\section{Co-reactant dose for an exchange driven by flow}

\subsection{Model and dose law}

Chloride ligands on a growing HfO$_2$ surface are replaced by hydroxyl through
\begin{equation}
\mathrm{s{-}Cl}+\mathrm{H_2O(g)}\rightleftharpoons \mathrm{s{-}OH}+\mathrm{HCl(g)} .
\end{equation}
Let $N_s$ be the amount of exchangeable sites, $\theta$ the fraction of them that carry Cl, and $F$ the molar inflow of water. The inflow contains no HCl; an inert carrier may accompany it. The premises are these: the chamber is well mixed, the gases are ideal, the sites mix ideally with a constant $K$, the exchange stays at equilibrium, and no other reaction consumes or releases water or HCl. With the same standard pressure for both gases,
\begin{equation}
K=\frac{(1-\theta)\,p_{\mathrm{HCl}}}{\theta\,p_{\mathrm{H_2O}}}=e^{-\Delta G^\circ/RT}.
\end{equation}
The exchange is called unfavourable when $K<1$, that is, when $\Delta G^\circ>0$.

Let $y=p_{\mathrm{HCl}}/(p_{\mathrm{HCl}}+p_{\mathrm{H_2O}})$. Equilibrium gives $y/(1-y)=K\theta/(1-\theta)$, hence
\begin{equation}
y=\frac{K\theta}{1-\theta+K\theta}.
\end{equation}
Each water molecule consumed releases one HCl molecule. With negligible gas storage, the reactive gas therefore leaves at the rate $F$, and a fraction $y$ of it is HCl. The chloride balance is $-N_s\,d\theta/dt=Fy$. Define the dose ratio $n=N_s^{-1}\int F\,dt$, the water supplied per site. Then
\begin{equation}
dn=-\frac{d\theta}{y}=-\left[\frac{1}{K\theta}+1-\frac1K\right]d\theta ,
\end{equation}
and integration from $\theta=1$ to $\theta=f$ yields
\begin{equation}
n=\frac1K\ln\frac1f+\left(1-\frac1K\right)(1-f).
\end{equation}

\subsection{Dimensional analysis}

For constant $F$, the dimensional quantities are $F$, the time $t$, $N_s$ and the amount $N_g$ of reactive gas in the chamber. They involve two dimensions, amount and time, and so form two groups, $n=Ft/N_s$ and $\sigma=N_g/N_s$. Together with the pure numbers $K$ and $f$ they give $n=\Phi(K,f,\sigma)$, and the dose law is $\Phi(K,f,0)$. At fixed $K$ and $f$, the required time scales as $N_s/F$.

The condition on $\sigma$ follows from the balance with storage. At constant $N_g$,
\begin{equation}
-N_s\frac{d\theta}{dt}=Fy+N_g\frac{dy}{dt},\qquad
\frac{dy}{d\theta}=\frac{K}{(1-\theta+K\theta)^2}.
\end{equation}
Thus $dn=-(1+\sigma\,dy/d\theta)\,d\theta/y$. The denominator $1-\theta+K\theta$ lies between 1 and $K$, so $dy/d\theta$ lies between $K$ and $1/K$. For a chamber that starts on the equilibrium curve, storage raises the dose by at most the fraction $\sigma\max(K,1/K)$. Storage is negligible when this product is much less than 1.

\subsection{Regimes of $K$}

Separating the stoichiometric demand from the excess gives
\begin{equation}
n=(1-f)+\frac{g(f)}{K},\qquad g(f)=\ln\frac1f-(1-f).
\end{equation}
Since $g(1)=0$ and $g'(f)=1-1/f<0$ for $f<1$, the excess is positive and decreases as $K$ grows. At fixed $f$ there are three regimes.
\begin{itemize}
\item For $K\to\infty$, the leading term is $1-f$ and the correction is $g/K$.
\item For $K\to0$, the leading term is $g/K$ and the correction is $1-f$.
\item For $K=1+\delta$ with $|\delta|\ll1$, expansion of $1/K$ gives
\begin{equation}
n=\ln\frac1f-g\,\delta+g\,\delta^2+O(\delta^3).
\end{equation}
\end{itemize}
The first two regimes meet where the excess equals the stoichiometric demand:
\begin{equation}
K_*(f)=\frac{g(f)}{1-f}=\frac{\ln(1/f)}{1-f}-1 .
\end{equation}
For $f\to0$ this becomes $K_*\simeq\ln(1/f)-1$, so a cleaner surface needs a larger $K$ to remain near stoichiometric use.

The dose ratio $n$ is plotted against $K$ at the fixed residue $f=$ 0.01, together with the leading terms $g/K$ and $1-f$ of the first two regimes. The full law follows $g/K$ at small $K$ and levels off towards $1-f$ at large $K$. The two leading terms cross at $K_*=$ 3.65, where the full dose is twice either of them.

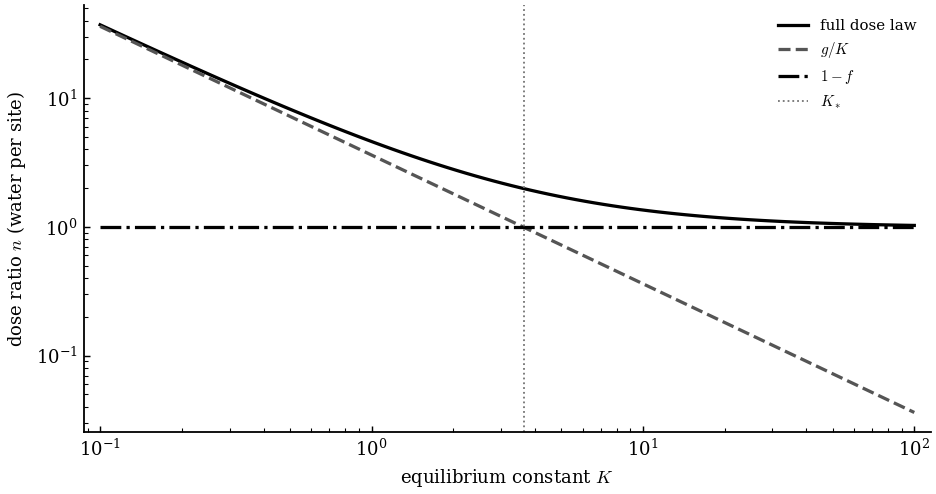

\subsection{Regimes of $f$}

\paragraph{Small removal.} With $x=1-f\ll1$, the series of the logarithm gives
\begin{equation}
n=x+\frac{x^2}{2K}+\frac{x^3}{3K}+O(x^4/K).
\end{equation}
The first two terms are equal at $x/2=K$. If $K\ll1$, this point lies inside the range $x\ll1$, and an intermediate regime $K\ll x\ll1$ opens in which
\begin{equation}
n\simeq\frac{x^2}{2K},\qquad x\simeq\sqrt{2Kn}.
\end{equation}
Relative to this leading dose, the neighbouring terms are $2(K/x)$ and $2x/3$. Their sum is least at $x=\sqrt{3K}$, where it equals $4\sqrt{K/3}$.

\paragraph{Deep removal.} For $f\to0$ at fixed $K$,
\begin{equation}
n=\frac1K\ln\frac1f+1-\frac1K-\left(1-\frac1K\right)f .
\end{equation}
Dropping the last term and inverting gives $f\simeq e^{K-1}e^{-Kn}$: the residue decays exponentially with dose, at the rate $K$. Each further decade of removal costs $(\ln10)/K$ in this limit. The inverse for any $n\ge0$ and $K\ne1$ is
\begin{equation}
f=\frac{W_0\!\left[(K-1)e^{K-1-Kn}\right]}{K-1},
\end{equation}
where $W_0$ is the principal Lambert function; at $K=1$, $f=e^{-n}$.

\paragraph{Crossover.} At fixed $K$, excess and stoichiometric demand are equal when $\ln(1/f)=(1+K)(1-f)$. The root below 1 is
\begin{equation}
f_*=-\frac{W_0\!\left[-(1+K)e^{-(1+K)}\right]}{1+K}.
\end{equation}
For $K\ll1$, inserting $x=1-f_*$ into $K=x/2+x^2/3+\cdots$ gives $f_*=1-K\left(2-\frac{8}{3}K\right)+O(K^3)$. For $K\gg1$, the relation $f_*=e^{-(1+K)}e^{(1+K)f_*}$ gives
\begin{equation}
f_*\simeq e^{-(1+K)}\left[1+(1+K)e^{-(1+K)}\right].
\end{equation}
At $K=1$ the crossover is at $f_*=$ 0.203. Below this residue, more than half of the supplied water leaves unreacted.

\subsection{Numbers for chloride removal with $K$ near 1}

Consider a model HfO$_2$ surface at 573 K with assumed equilibrium constants $K=$ 0.8, 1 and 1.25. The dose law gives the following water-to-site ratios.

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ & $K=$ 0.8 & $K=$ 1 & $K=$ 1.25\\
\hline
0.1 & 2.65 & 2.30 & 2.02\\
0.01 & 5.51 & 4.61 & 3.88\\
0.001 & 8.38 & 6.91 & 5.73\\
\hline
\end{tabular}
\end{center}

The crossover constants $K_*$ for the three rows are 1.56, 3.65 and 5.91. All exceed the largest $K$ in the table, so every entry lies on the side where excess water dominates.

For $f=$ 0.01, the sensitivity at $K=1$ is $dn/dK=-g=$ −3.62. For $K=$ 0.8, the expansion about $K=1$ gives 5.33 to first order and 5.47 to second order, against 5.51 from the full law. This $K$ corresponds to $\Delta G^\circ=$ 1.06 kJ/mol.

To set the time scale, take a structured substrate with an assumed area of 2 m$^2$ and an assumed density of 3 exchangeable sites per nm$^2$. Then $N_s=$ 9.96 × 10⁻⁶ mol. With $K=1$ and $f=$ 0.01, the required water is 4.59 × 10⁻⁵ mol. An assumed water flow of 5 × 10⁻⁶ mol/s supplies it in 9.18 s.

For an assumed chamber volume of 200 cm$^3$ and an assumed combined partial pressure of water and HCl of 2 Pa, $\sigma=pV/(RTN_s)=$ 0.00843. The bound on the storage correction over the three values of $K$ is 1.05\% of the dose.